Place a 3s electron state of nuclear charge 1 and an $n'$s state of charge $Z'$ on the same centre, and let $Z'$ vary continuously. The states are exact nonrelativistic ones for fixed point nuclei, in Hartree atomic units. The quantity $d_{3n'}$ is the $1/r$ matrix element without its normalization factor: $\langle 3s|1/r|n's\rangle=\frac{\sqrt{Z'}}{3n'}\,d_{3n'}$.

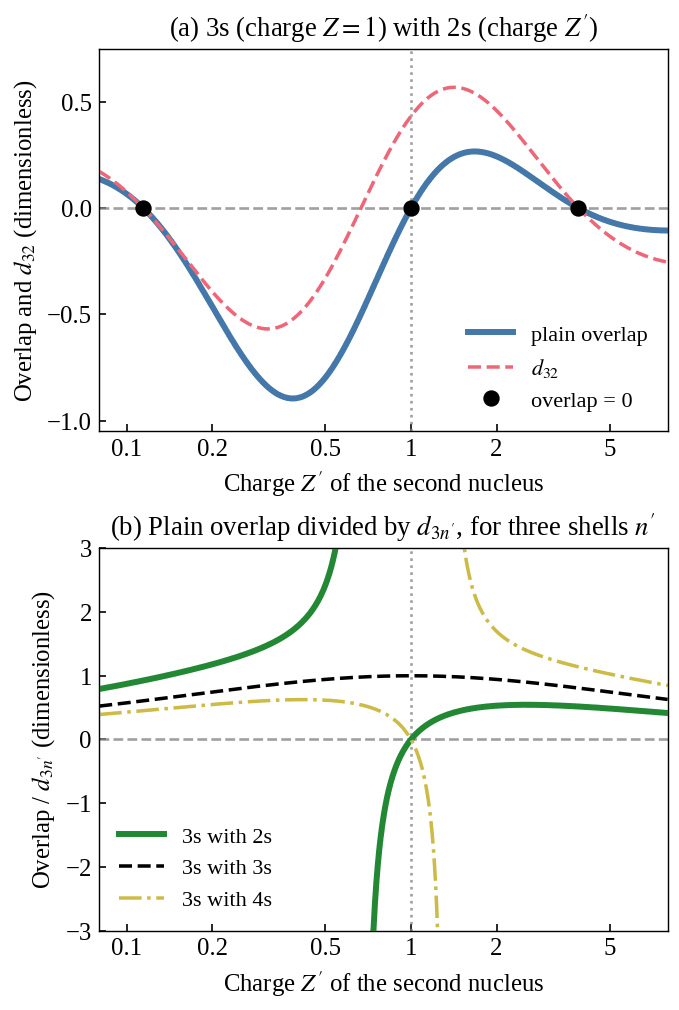

**1. Three black dots mark zero overlap in panel (a). Which one is orthogonality within a single atom, and what sets it apart?**

The middle one. There the dashed curve stands well above zero; its height divided by 6 gives $\langle 1/r\rangle\approx0.07$ bohr$^{-1}$. The two Hamiltonians differ only by $(1-Z')/r$, so

$$(E'-E)\,\langle 3s|n's\rangle=(1-Z')\,\langle 3s|1/r|n's\rangle .$$

At the middle dot the prefactor $1-Z'$ vanishes. At the outer dots the $1/r$ element itself does.

**2. The dashed curve has a zero that carries no dot. Why does the overlap survive there?**

The energies $-1/18$ and $-Z'^2/8$ coincide at $Z'=2/3$. The left side is then zero whatever the overlap, so the $1/r$ element must vanish. The identity leaves the overlap free; the blue curve supplies its value.

**3. In panel (b), why do the green and yellow curves diverge on opposite sides of $Z'=1$, while the black one never does?**

Each divergence marks equal energies, $Z'=n'/3$: below 1 for 2s, above 1 for 4s. For 3s, the degeneracy falls exactly where the charges match. Zero cancels zero, and normalization fixes the ratio at the black curve's maximum.

**4. Would a 5s curve also diverge, and would its overlap survive there?**

It would diverge at $Z'=5/3$, yet the overlap would vanish. At equal energies both states share one exponential decay, and their overlap connects only neighbouring shells. Near that point the 5s overlap goes to zero linearly and $d_{35}$ quadratically, so their ratio still blows up.